Minimum photon energy in the quasiparticle-diffusion hotspot model

PROBLEM

A long, straight NbN detector wire on silicon has width w = 30 nm and thickness d = 4 nm. It carries a constant bias I = 0.95 Ic, where Ic is its critical current, and absorbs one photon of vacuum wavelength λ = 5000 nm on its centre line. The superconductor is replaced by a model with these assumed parameters:

  density of states at the Fermi level, both spins counted: N0 = 50 eV⁻¹ nm⁻³
  energy gap, taken as the energy per quasiparticle: Δ = 2 meV
  diffusion coefficient: D = 0.5 cm²/s
  conversion time: τ = 5 ps
  fraction of the photon energy that ends in quasiparticles: q = 0.5
  length of the slab that must switch: ξ = 5 nm

The answers therefore belong to the model, not to NbN as a material.

(a) Find the minimum photon energy Emin at this bias. Does the photon switch the wire?
(b) Find the longest wavelength that switches the wire at this bias.
(c) Find the smallest I/Ic at which the given photon switches the wire.

SOLUTION, IN MARGIN COMMENTS

1. What the slab must lose

The model assigns N = N0 Δ w d ξ superconducting electrons to a slab of length ξ. Let each new quasiparticle remove one of them, and let the slab switch when the remaining electrons reach a fixed critical velocity. At that velocity the current is proportional to the number of carriers. A slab that has lost δN electrons can thus carry at most

  Ic (1 − δN/N).

Setting this equal to the bias I gives the required loss:

  δN = N0 Δ w d ξ (1 − I/Ic).

Here N = 60 and δN = 3. These are mean numbers; the model has no counting fluctuations, so δN need not be an integer.

2. Where the quasiparticles are born

The number formed up to time t is

  M(t) = (qE/Δ) [1 − exp(−t/τ)].

This fixes how many there are, but not where they start. The premise used here is that the photon energy spreads from t = 0 with diffusion coefficient D, that it converts at the same rate 1/τ everywhere, and that the quasiparticles diffuse with the same D. With x measured along the wire, the normalised profile is

  G(x,t) = exp[−x²/(4Dt)] / √(4πDt),

and the number of quasiparticles per length is n(x,t) = M(t) G(x,t). Substitution confirms it:

  ∂n/∂t = D ∂²n/∂x² + (qE/(Δτ)) exp(−t/τ) G.

The last term is the birth rate, spread over the same profile as the energy. Recombination is left out.

3. From a density to a number in the slab

The slab centred on the absorption point holds

  M(t) erf[ξ / (4√(Dt))]

quasiparticles. For ξ much smaller than 4√(Dt), the error function becomes its argument times 2/√π, so that

  δN(t) = M(t) ξ / √(4πDt).

Both sides of the switching condition are now proportional to ξ, and ξ cancels.

4. Why a maximum over time enters

Conversion raises the number in the slab, while diffusion lowers it. The wire switches if the required loss is reached at any moment, so the largest value of δN(t) decides. With θ = t/τ, the time dependence is

  f(θ) = [1 − exp(−θ)] / √θ,
  f′(θ) = exp(−θ) [1 + 2θ − exp(θ)] / (2θ^(3/2)).

The stationary point obeys exp(θ) = 1 + 2θ. The function exp(θ) − 1 − 2θ is convex, vanishes at θ = 0 and starts with slope −1, so it has one positive root, θ* = 1.256. There f′ changes from positive to negative, and f has its maximum. Inserting the root condition gives

  κ = f(θ*) = 2√θ* / (1 + 2θ*) = 0.6382.

The peak occurs at t* = θ*τ = 6.28 ps. Evaluating f at t = τ instead would give 0.632, which is below the maximum.

5. The threshold formula

Equating the largest number in the slab to the required loss,

  (qE/Δ) κ ξ / √(4πDτ) = N0 Δ w d ξ (1 − I/Ic),

and solving for E gives

  Emin = N0 Δ² w d √(4πDτ) (1 − I/Ic) / (κq).

One factor Δ comes from the number of superconducting electrons, the other from the energy cost of a quasiparticle. The units are (eV⁻¹ nm⁻³)(eV²)(nm²)(nm) = eV.

6. Part (a), with units

  √(4πDτ) = 56.0 nm
  N0 Δ² = 2.00 × 10⁻⁴ eV/nm³
  w d = 120 nm²
  N0 Δ² w d = 0.0240 eV/nm

Hence

  Emin = (0.0240 eV/nm)(56.0 nm)(1 − 0.95) / (0.6382 × 0.5)
       = 0.211 eV.

The photon brings

  hc/λ = 0.248 eV,

which exceeds Emin. The wire switches.

The same verdict follows from counting. The photon can form qE/Δ = 62.0 quasiparticles in all, of which at most 3.53 are in the slab at one time. The required loss is 3.

Comment 4 lets the largest value of δN(t) decide; the plot shows the short-slab δN(t) for the given photon and for one of energy Emin, with I/Ic = 0.95, D = 0.5 cm²/s, τ = 5 ps, ξ = 5 nm and the other parameters as in the problem. Both curves peak at t* = 6.28 ps. The given photon exceeds the required loss for a while around the peak, whereas the photon of energy Emin only just reaches it.

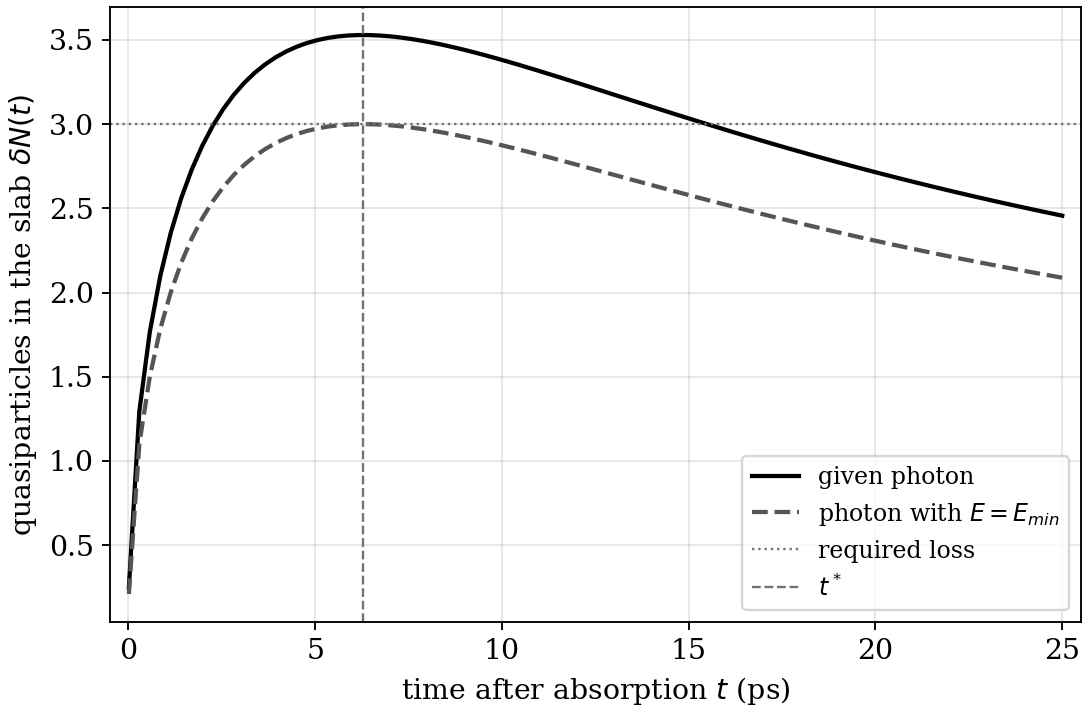

7. Part (b)

The longest wavelength belongs to the smallest sufficient energy:

  λmax = hc/Emin = 5880 nm.

8. Part (c)

Setting Emin = hc/λ and solving for the bias gives

  I/Ic = 1 − κq (hc/λ) / [N0 Δ² w d √(4πDτ)] = 0.9412.

This lies below the applied bias ratio of 0.95, in agreement with part (a).

9. The profile across the width

Take the energy as uniform through the thickness from the start, and let the side edges reflect. For absorption on the centre line, the density across the width, divided by its mean, is

  1 + 2 Σ exp(−4π²k²Dt/w²) cos(2πky/w),  k = 1, 2, 3, …,

where y is measured from the centre line. At t* the first term of the sum has amplitude 2.1 × 10⁻⁶. The profile across the wire is then flat to that order, so the loss at the peak is spread evenly across the width.

10. Checking the short-slab step

Keeping the error function and maximising M(t) erf[ξ/(4√(Dt))] over time gives a threshold of 0.2111 eV, against 0.2108 eV from the formula. The formula gives the lower value because erf(z) < 2z/√π for z > 0. With the error function retained, ξ no longer cancels.

11. A different birthplace changes the coefficient

Suppose instead that the unconverted energy stays at x = 0 and each quasiparticle starts to diffuse when it is born. In the limit ξ → 0, the function f is then replaced by

  g(θ) = ∫₀^θ exp(−s) / √(θ − s) ds,

which obeys g′ = 1/√θ − g. At a stationary point g = 1/√θ and g″ = −1/(2θ^(3/2)) < 0, so each stationary point is a maximum and there can be no more than one. It lies at θ = 0.854, where g = 1.082. In the same limit ξ → 0, putting this value in place of κ lowers the threshold to 0.124 eV. The coefficient 0.6382 thus belongs to the premise of comment 2, in which energy and quasiparticles spread together.

ANSWERS

(a) Emin = 0.211 eV; the photon of 0.248 eV switches the wire.
(b) λmax = 5880 nm.
(c) I/Ic = 0.9412.